Let a solid grow, or be etched, at the same speed $v$ along its own normal everywhere, whatever the tilt. Its height $h$, counted upward, is recorded at fixed horizontal position. These notes follow what geometry alone does to $h$, with no smoothing, noise or shadowing.

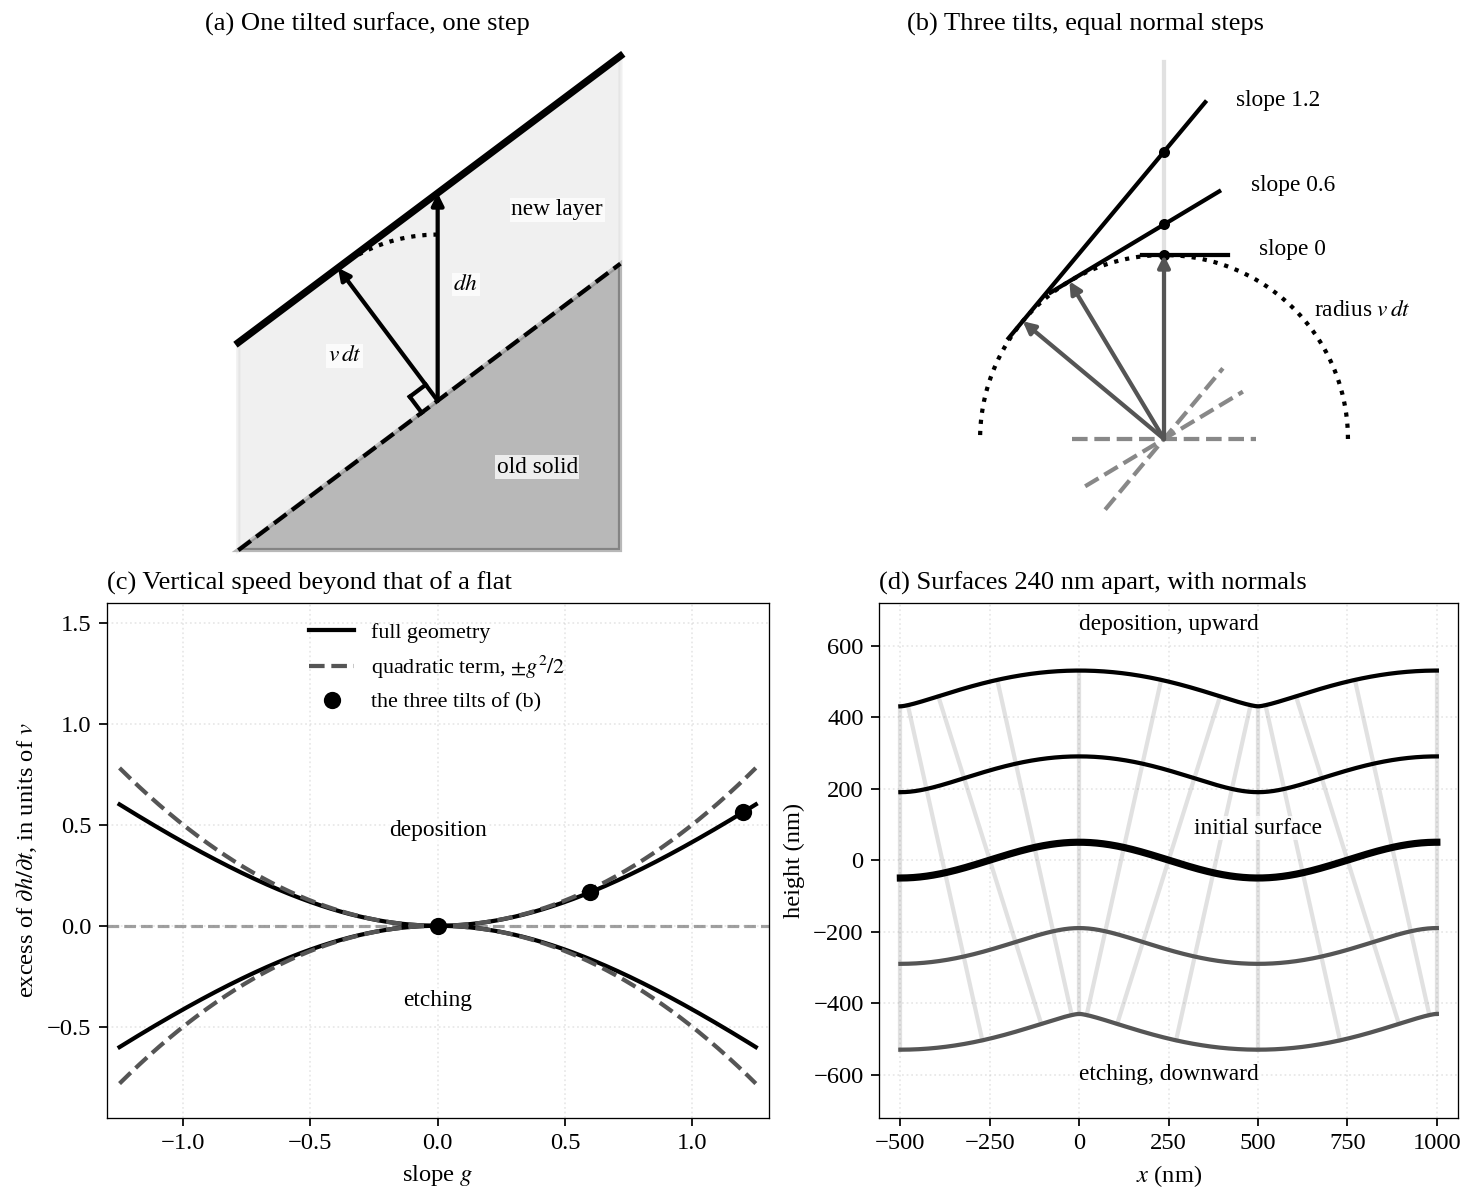

**(a), where the dotted arc meets the vertical arrow.** The arc carries the length $v\,dt$ over to the vertical. The piece of arrow above it is extra height, gained because the surface is tilted. With slope $g$, the right triangle gives $dh = v\,dt\,\sqrt{1+g^2}$.

**(b), the three dots on the vertical line.** All three surfaces took equal normal steps. Measure the upper two dots from the lowest one, and compare the ratio of these gaps with the ratio of the slopes. The gain rises much faster than the tilt. Mirroring a tilt would leave its dot in place, so the gain is even in $g$.

**(c), the flat middle of the curves.** Here solid and dashed merge: the excess speed is $\pm v g^2/2$. Written as $(\lambda/2)g^2$, this is the nonlinear term of the Kardar-Parisi-Zhang equation, with $\lambda=+v$ for deposition and $-v$ for etching.

**(c), the rightmost dot.** The quadratic term predicts $1.2^2/2=0.72$. Read the dot's height to see how far that overshoots.

**(d), the top curve at $x=500$ nm.** Peaks and valleys have zero slope and gain no excess; the flanks beside them do. So the valley is squeezed while the peak-to-valley height stays the same, as you can check on all five curves. The grey normals crowd together here, and each nanometre of growth takes one nanometre off the valley's radius of curvature. For a cosine of amplitude 50 nm and period 1000 nm, that radius starts at $1000^2/(4\pi^2\times 50)\approx 507$ nm. After two steps of 240 nm, about 27 nm remain; a third step would pass the point where a sharp edge forms.

**(d), the bottom curve.** Find where the normals crowd now. The sign of $\lambda$ has decided which extremum sharpens.